# Number-fluctuation amplitude of random telegraph noise

An oxide trap that captures and releases one electron switches the drain current of a transistor between two levels. This two-level signal is random telegraph noise (RTN), and its amplitude is the difference between the levels. We derive that amplitude for the number-fluctuation mechanism, in which the trapped charge changes the number of mobile electrons and leaves their mobility unchanged. Gauss's law gives the threshold shift, a transport equation converts the shift into a current step, and the result is then evaluated for a model silicon fin.

## Premises and conventions

The transistor has an n-type channel. The elementary charge $q$ is positive, $k$ is Boltzmann's constant, $T$ is the temperature and $\phi_t=kT/q$ is the thermal voltage. Voltages are measured from the source. Capacitances $C$ and charges $Q$ are per unit area, and $Q$ is the magnitude of the mobile electron charge.

**P1. Geometry.** The gated faces of the fin are treated as one flat sheet of length $L$ and effective width $W$, the gated perimeter. For a fin gated on both sidewalls and on top, $W$ is twice the fin height plus the fin width. The oxide has uniform thickness $t_{ox}$ and permittivity $\varepsilon_{ox}$, so $C_{ox}=\varepsilon_{ox}/t_{ox}$.

**P2. Electrostatics.** The electrons form a sheet at the oxide interface, at potential $\psi$. Gauss's law is applied normal to the sheet at each point, with no contribution from lateral fields (the gradual-channel premise). Everything behind the sheet acts as a constant capacitance $C_b$ to a fixed potential and carries the charge $-C_b\psi$. The slope factor is $m=1+C_b/C_{ox}$. The work-function difference and all fixed charges are collected in a constant $V_{FB}$.

**P3. Statistics.** The electrons obey Boltzmann statistics,

$$Q=Q_{\mathrm{ref}}\,e^{(\psi-V)/\phi_t},\tag{1}$$

where $Q_{\mathrm{ref}}$ is a constant and $V$ is the electron quasi-Fermi potential. Along the channel, $V$ runs from $0$ at the source ($y=0$) to $V_{DS}>0$ at the drain ($y=L$).

**P4. Transport.** Electrons drift and diffuse with a constant mobility $\mu$ and the Einstein diffusivity $\mu\phi_t$. The mobility is the same for both states of the trap.

**P5. Trap and uniformity.** One trap lies in the oxide at a distance $x$ from the channel. Its occupancy is $n=0$ (empty) or $n=1$ (filled), and filling adds the charge $-q$. This charge is spread uniformly over the gate area, as a sheet of density $-n\sigma$ with $\sigma=q/(WL)$.

**P6. Time scales.** The terminal voltages are fixed, and the trap stays in each state long enough for the channel to reach its steady state. Currents and electron numbers are averages within one trap state.

The two current levels are $I_0$ (empty) and $I_1$ (filled). The absolute amplitude is $\Delta I=I_0-I_1$ and the relative amplitude is $r=\Delta I/I_0$. Both are positive when capture lowers the current.

## Step 1: Gauss's law with a trapped charge

The trapped sheet divides the oxide into two layers. Let $E_g$ be the field between gate and trap and $E_c$ the field between trap and channel, both counted positive toward the channel. The field $E_c$ ends on the mobile electrons and on the charge behind them. The field $E_g$ ends on those charges and on the trapped charge as well:

$$\varepsilon_{ox}E_c=Q+C_b\psi,\qquad \varepsilon_{ox}E_g=\varepsilon_{ox}E_c+n\sigma .$$

With the gate at $V_G$, the voltage across the oxide is the sum of the drops across the two layers:

$$V_G-V_{FB}-\psi=E_g\,(t_{ox}-x)+E_c\,x=E_c\,t_{ox}+\frac{n\sigma\,(t_{ox}-x)}{\varepsilon_{ox}} .$$

Insert $E_c$ from the first relation and collect the terms in $\psi$ with the definition of $m$:

$$V_G-V_{FB}=m\psi+\frac{Q}{C_{ox}}+n\,\frac{\eta\sigma}{C_{ox}},\qquad \eta=1-\frac{x}{t_{ox}} .\tag{2}$$

The depth factor $\eta$ equals 1 for a trap at the channel interface and falls linearly to 0 for a trap at the gate.

## Step 2: The threshold shift

By P5 the last term of (2) is the same at every point of the channel, and it contains neither $\psi$ nor $Q$. Moving it to the left side shows that gate voltage and occupancy enter through the single combination $V_G-n\,\Delta V_T$, where

$$\Delta V_T=\frac{\eta\,q}{C_{ox}WL} .\tag{3}$$

Neither (1) nor the transport law of P4 contains $n$. The device with a filled trap at gate voltage $V_G$ therefore obeys the same equations as the device with an empty trap at $V_G-\Delta V_T$:

$$I_1(V_G)=I_0(V_G-\Delta V_T).\tag{4}$$

Capture translates the whole transfer curve toward higher gate voltage. A threshold read from that curve, whether at a fixed current or by extrapolation of a tangent, rises by $\Delta V_T$. For an interface trap the shift is $q/(C_{ox}WL)$, one electron charge divided by the total oxide capacitance. The slope factor does not appear in it.

## Step 3: The channel charge

To turn the shift into a current step we need the transfer curve. Equation (1) gives $\psi=V+\phi_t\ln(Q/Q_{\mathrm{ref}})$. Substitute this in (2), divide by $m\phi_t$, and define

$$Q_*=mC_{ox}\phi_t,\qquad u=\frac{Q}{Q_*},\qquad v=\frac{V_G-V_T}{m\phi_t},\qquad a=\frac{\Delta V_T}{m\phi_t}.$$

Our convention for the empty-trap threshold is $V_T=V_{FB}+m\phi_t\ln(Q_*/Q_{\mathrm{ref}})$, which absorbs the remaining constants. The result is

$$u+\ln u=v-na-\frac{V}{\phi_t}.\tag{5}$$

The left side rises monotonically from $-\infty$ to $+\infty$ as $u$ runs over the positive numbers, so (5) has one positive root. That root increases with $v$ and decreases with $V$. We write $u_S$ for its value at the source and $u_D<u_S$ for its value at the drain, and set $\bar u=(u_S+u_D)/2$. Weak inversion means $\bar u\ll1$, and strong inversion means $\bar u\gg1$.

## Step 4: The drain current

By P4 the current is the sum of a drift term and a diffusion term. Differentiating (1) gives $\phi_t\,dQ/dy=Q\,(d\psi/dy-dV/dy)$, so the two combine into one:

$$I=\mu W\left(Q\,\frac{d\psi}{dy}-\phi_t\frac{dQ}{dy}\right)=\mu WQ\,\frac{dV}{dy}.\tag{6}$$

In the steady state of P6, $I$ is independent of $y$. Integration from source to drain gives

$$I=\mu\frac{W}{L}\,Q_*\int_0^{V_{DS}}u\,dV.\tag{7}$$

At fixed gate voltage, (5) gives $dV=-\phi_t\,(1+1/u)\,du$, so that $u\,dV=-\phi_t\,(1+u)\,du$. Hence

$$I=I_*\int_{u_D}^{u_S}(1+u)\,du=I_*\,(u_S-u_D)(1+\bar u),\qquad I_*=\mu\frac{W}{L}\,mC_{ox}\phi_t^2 .\tag{8}$$

Solving (5) with $n=0$ and with $n=1$ and inserting the roots in (8) yields the two current levels.

## Step 5: The transconductance efficiency

The transconductance is $g_m=\partial I_0/\partial V_G$ at fixed $V_{DS}$. From here on, $u_S$, $u_D$ and $\bar u$ refer to the empty trap. In (5), $u$ depends on the two voltages through $V_G-mV$, so $\partial u/\partial V_G=-(1/m)\,\partial u/\partial V$. Differentiating (7) under the integral sign then leaves the integral of a derivative:

$$g_m=\mu\frac{W}{L}\,\frac{Q_*}{m}\,(u_S-u_D)=\frac{I_*}{m\phi_t}\,(u_S-u_D).\tag{9}$$

Dividing by (8) cancels the mobility, the aspect ratio and the difference $u_S-u_D$:

$$\frac{g_m}{I_0}=\frac{1}{m\phi_t\,(1+\bar u)}.\tag{10}$$

This ratio tends to $q/(mkT)$ in weak inversion and falls steadily as the gate voltage rises.

## Step 6: The amplitude

Expanding (4) to first order in $\Delta V_T$ gives $\Delta I=g_m\Delta V_T$. The relative amplitude to this order, written $r_{\mathrm{lin}}$, is

$$\boxed{\,r_{\mathrm{lin}}=\frac{g_m}{I_0}\,\frac{\eta\,q}{C_{ox}WL}\,}\tag{11}$$

With (10) this equals $a/(1+\bar u)$. It can be written in terms of two electron numbers:

$$r_{\mathrm{lin}}=\frac{\eta}{N_*+\bar N},\qquad N_*=\frac{mkT\,C_{ox}WL}{q^2},\qquad \bar N=N_*\bar u.\tag{12}$$

Here $N_*=Q_*WL/q$ is fixed by the device and the temperature. The number $\bar N$ is the mean of the source-end and drain-end electron densities, multiplied by the gate area.

**Weak inversion.** For $\bar N\ll N_*$ the amplitude reaches the plateau $a=\eta/N_*$. For an interface trap,

$$\boxed{\,r_{\mathrm{lin}}\to\frac{q^2}{mkT\,C_{ox}WL}\,}\tag{13}$$

The plateau is independent of gate voltage, drain voltage and mobility, and it doubles when the gate area is halved. In this limit the term $u$ drops out of the left side of (5), and (8) becomes

$$I_n=I_*\,e^{\,v-na}\left(1-e^{-V_{DS}/\phi_t}\right).\tag{14}$$

The gate swing per decade of current is therefore $S=m\phi_t\ln 10$, and the plateau can also be written $a=(\Delta V_T/S)\ln 10$.

**Strong inversion.** For $\bar N\gg N_*$ the amplitude tends to $\eta/\bar N$. Subtracting (5) at the drain from (5) at the source gives $u_S-u_D+\ln(u_S/u_D)=V_{DS}/\phi_t$. When the gate voltage grows at fixed $V_{DS}$, so that $u_D\gg1$, the logarithm tends to zero and $u_S-u_D$ approaches $V_{DS}/\phi_t$ from below. Equation (9) then gives $g_m\to\mu(W/L)C_{ox}V_{DS}$, and the absolute amplitude approaches

$$\Delta I_\infty=\frac{\eta\,q\,\mu V_{DS}}{L^2}.\tag{15}$$

For an interface trap this is one electron charge divided by the drift transit time $L^2/(\mu V_{DS})$. Both the width and the oxide capacitance have cancelled.

## Step 7: How many electrons leave the channel

Take an interface trap and let $V_{DS}\to0$. The channel is then uniform and holds $N=QWL/q=\bar N$ electrons on average. To first order, (1) gives $\delta Q=C_i\,\delta\psi$, with the inversion capacitance $C_i=Q/\phi_t$. At fixed gate voltage, (2) requires $mC_{ox}\,\delta\psi+\delta Q+\sigma=0$ on capture. Since $mC_{ox}=C_{ox}+C_b$,

$$\delta\psi=-\frac{\sigma}{C_{ox}+C_b+C_i}.$$

The positive charge that balances the trapped electron is thus shared among the gate, the region behind the sheet and the channel in the ratio $C_{ox}:C_b:C_i$. Using $C_i/(mC_{ox})=N/N_*$, the channel's share is

$$\delta N=-\frac{C_i}{C_{ox}+C_b+C_i}=-\frac{N}{N_*+N}.\tag{16}$$

By (7) the current at small drain bias is proportional to $N$. Its relative drop is $-\delta N/N=1/(N_*+N)$, in agreement with (12). In strong inversion the channel loses one whole electron per capture. In weak inversion it loses the fraction $N/N_*$ of an electron, and the other two capacitances take up the rest. This is why the amplitude levels off at $1/N_*$ instead of growing as $1/N$.

## Step 8: Bounds on the finite step

Equation (11) is of first order, while one electron produces a finite shift. From (4), the finite step can be written in two ways:

$$I_0-I_1=\int_{V_G-\Delta V_T}^{V_G}g_m\,dV_G',\qquad \ln\frac{I_0}{I_1}=\int_{V_G-\Delta V_T}^{V_G}\frac{g_m}{I_0}\,dV_G' .$$

Equation (5) gives $\partial u/\partial v=u/(1+u)$, which is larger at the source than at the drain. By (9), $g_m$ therefore increases with gate voltage. The first integrand is largest at the upper limit, which gives $r\le r_{\mathrm{lin}}$.

By (10), $g_m/I_0$ decreases with gate voltage. The second integrand is smallest at the upper limit, which gives $\ln(I_0/I_1)\ge r_{\mathrm{lin}}$. With $r=1-I_1/I_0$, the two statements combine into

$$1-e^{-r_{\mathrm{lin}}}\le r\le r_{\mathrm{lin}}.\tag{17}$$

Because $1-e^{-z}\ge z-z^2/2$ for $z\ge0$, the finite step lies below $r_{\mathrm{lin}}$ by at most the fraction $r_{\mathrm{lin}}/2$ of that value. Since $r_{\mathrm{lin}}<a$, the condition $a\ll1$ secures the first-order formula at every bias under P1 to P6. In weak inversion (14) shows that the lower bound is reached:

$$r\to1-e^{-a}.\tag{18}$$

## Step 9: What the uniformity premise contributes

To isolate the role of P5, keep the other premises and confine the trapped charge to a fraction $\lambda$ of the gate area. Work in weak inversion. The local density of trapped charge is $\sigma/\lambda$, so by (5) capture multiplies $Q$ at a given $V$ by $e^{-a/\lambda}$ inside the covered region and leaves it unchanged outside.

First let the region be a band across the full width, of length $\lambda L$. Separating variables in (6) shows that the current is inversely proportional to the channel length, with the length of the band weighted by $e^{a/\lambda}$. Thus

$$r_{\mathrm{band}}=1-\frac{1}{1-\lambda+\lambda e^{a/\lambda}}=a+\left(\frac{1}{2\lambda}-1\right)a^2+\dots\tag{19}$$

Next let the region be a stripe from source to drain, of width $\lambda W$. By (6), $e^{-V/\phi_t}$ is the same linear function of $y$ inside and outside the stripe, so no current crosses its edges. The two parts conduct in parallel, $I_1/I_0=1-\lambda+\lambda e^{-a/\lambda}$, and

$$r_{\mathrm{stripe}}=\lambda\left(1-e^{-a/\lambda}\right)=a-\frac{a^2}{2\lambda}+\dots\tag{20}$$

Both expressions reduce to (18) at $\lambda=1$. Both have the first-order term $a$, whatever the value of $\lambda$. For these two shapes the plateau therefore survives the loss of uniformity as long as $a/\lambda\ll1$, that is, as long as the local drop in channel potential is small compared with $\phi_t$. The shape enters at second order.

## Numerical illustration: a silicon fin

Take a fin with a gated perimeter of 100 nm and a gate length of 20 nm, at 300 K and a drain bias of 50 mV. The trap is at the interface, so $\eta=1$. We assume an oxide of thickness 1 nm and relative permittivity 4, a slope factor of 1.2 and a mobility of 200 cm²/(V s). The results belong to the model defined by these assumed parameters. The mobility affects the absolute amplitudes and cancels from the relative ones.

The oxide capacitance per area is 3.54 µF/cm², and the total oxide capacitance $C_{ox}WL$ is 7.08 × 10⁻¹⁷ F. By (3), one trapped electron raises the threshold by **2.26 mV**.

The thermal voltage is 25.9 mV, so the swing is 71.4 mV per decade and $N_*$ is 13.7. The weak-inversion plateau (13) is **7.29 %**. The finite step (18) is 7.03 %.

The table follows the amplitude through threshold. The columns $\bar N$, $g_m/I_0$ and $r_{\mathrm{lin}}$ come from (5), (10) and (12). The columns $r$ and $\Delta I$ come from evaluating (8) for both trap states.

| $V_G-V_T$ (mV) | $\bar N$ | $g_m/I_0$ (1/V) | $r_{\mathrm{lin}}$ (%) | $r$ (%) | $\Delta I$ (nA) |
|---|---|---|---|---|---|
| −150 | 0.0619 | 32.1 | 7.26 | 7.00 | 1.35 |
| −50 | 1.35 | 29.3 | 6.64 | 6.44 | 28.2 |
| 50 | 12.2 | 17.0 | 3.85 | 3.81 | 178 |
| 150 | 39.1 | 8.37 | 1.89 | 1.89 | 294 |
| 250 | 74.3 | 5.03 | 1.14 | 1.14 | 337 |

Every row satisfies the bounds (17). As the gate voltage rises, the relative amplitude falls from its plateau, while the absolute amplitude grows toward the limit (15) of 401 nA.

At what gate voltage does the relative amplitude leave its plateau, and how closely does the first-order formula follow the finite step? The plot shows $r_{\mathrm{lin}}$ and $r$ against $V_G-V_T$ for the interface trap in this fin at 300 K and a drain bias of 50 mV: in weak inversion they level off at 7.29 % and 7.03 %. Both begin to fall below threshold, $r_{\mathrm{lin}}$ reaches half its plateau where $\bar N=N_*$, at $V_G-V_T$ of 57 mV, and the two curves merge in strong inversion.

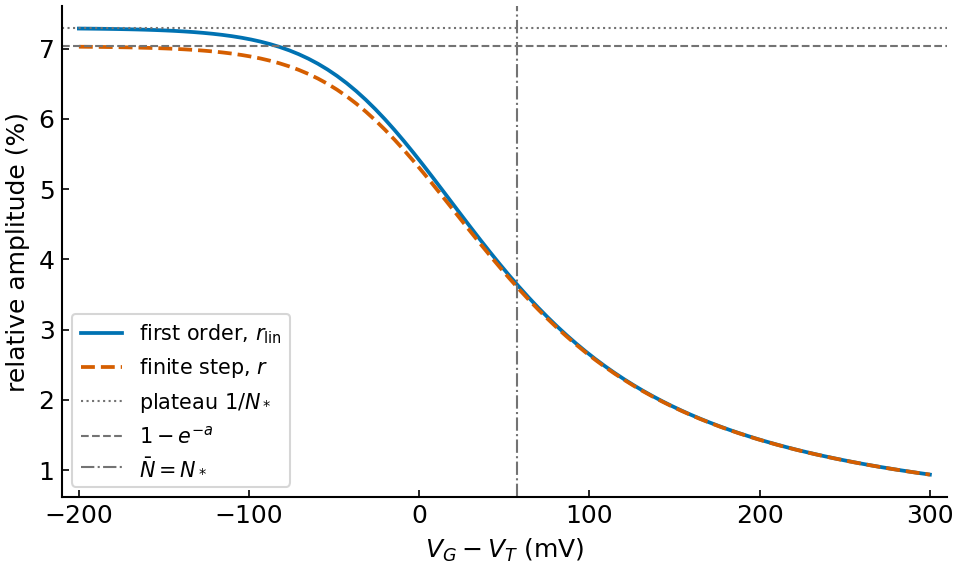

If the same charge is confined to an assumed fraction 0.25 of the gate area, the weak-inversion step is 7.80 % for the band (19) and 6.32 % for the stripe (20). These values lie on either side of the uniform-channel result, in which one electron lowers the subthreshold current of this fin by 7.03 %.